A long insulating trench, 100 nm wide and 1000 nm deep, is charged by a plasma. Ions enter nearly straight, thermal electrons over a wide range of angles. A collimated electron beam from the upper electrode supplies a fraction $b=0.15$ of the entering electrons. The steady-state model treats the walls as ohmic, the field as axial, and leaves out secondary emission; $b$ and the wall resistance are chosen values.

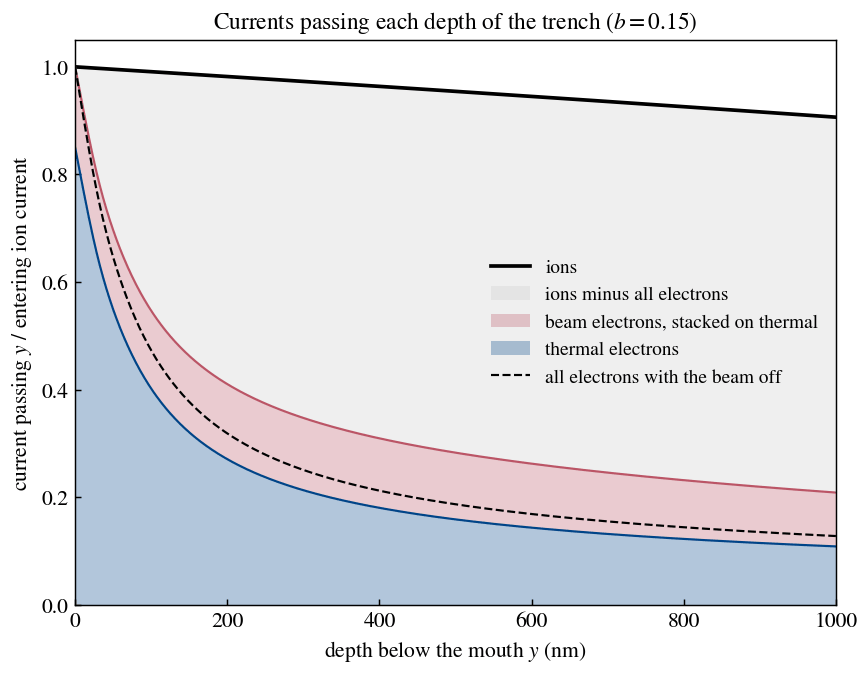

**1. What does the height of the grey region tell you about the wall?**

It is the net positive current landing below that depth, which must return up the walls. With ohmic walls it is therefore proportional to the local field. The scale here is 100 V over 1000 nm, or 1 MV/cm, so the grey height reads directly in MV/cm. The field starts at zero, where ion and electron currents balance, and passes half its floor value within the first 100 nm. That is one trench width, over which many thermal electrons are lost to the walls.

**2. How much better does a beam electron reach the floor than a thermal one?**

Compare the thickness of each coloured band at the right edge with its thickness at the mouth. The ratio of the two surviving fractions is about five. For an uncharged trench it would be about 13: the positive floor draws slow thermal electrons downward, while the fast beam gains little. Charging thus narrows the beam's advantage.

**3. The beam raises the electron current to the floor by roughly 60%. Why does the floor potential fall by only about 12%?**

The potential is the integral of the field, hence the grey area: its mean height times 100 V. Switching on the beam removes from that area essentially the strip between the dashed line and the top of the pink band. The pink below the dashed line only replaces thermal electrons that the beam has displaced. The strip's mean height is a little under 0.1, worth 8 to 9 V, against about 70 V with the beam off. The large percentage at the floor compares electrons with electrons; the potential responds to ions minus electrons, and that difference is dominated by ions.

**4. Suppose the walls conduct by field-assisted release from traps (Poole–Frenkel), with current rising locally as about the tenth power of the field. What would the same strip be worth?**

At the right edge, take the distance from the ion line down to the dashed line, then down to the top of the pink band. The return current drops by about 10% between the two. An ohmic wall lowers its field by the same 10%; this wall needs only about 1%. Applied to a floor near 76 V, that suggests a relief of order 1 V, and solving the model with such a wall, matched to the ohmic one at its peak field, gives the same size. The beam still delivers its electrons, but the grey area no longer measures voltage. Relief in current becomes relief in potential only through the wall's conduction law.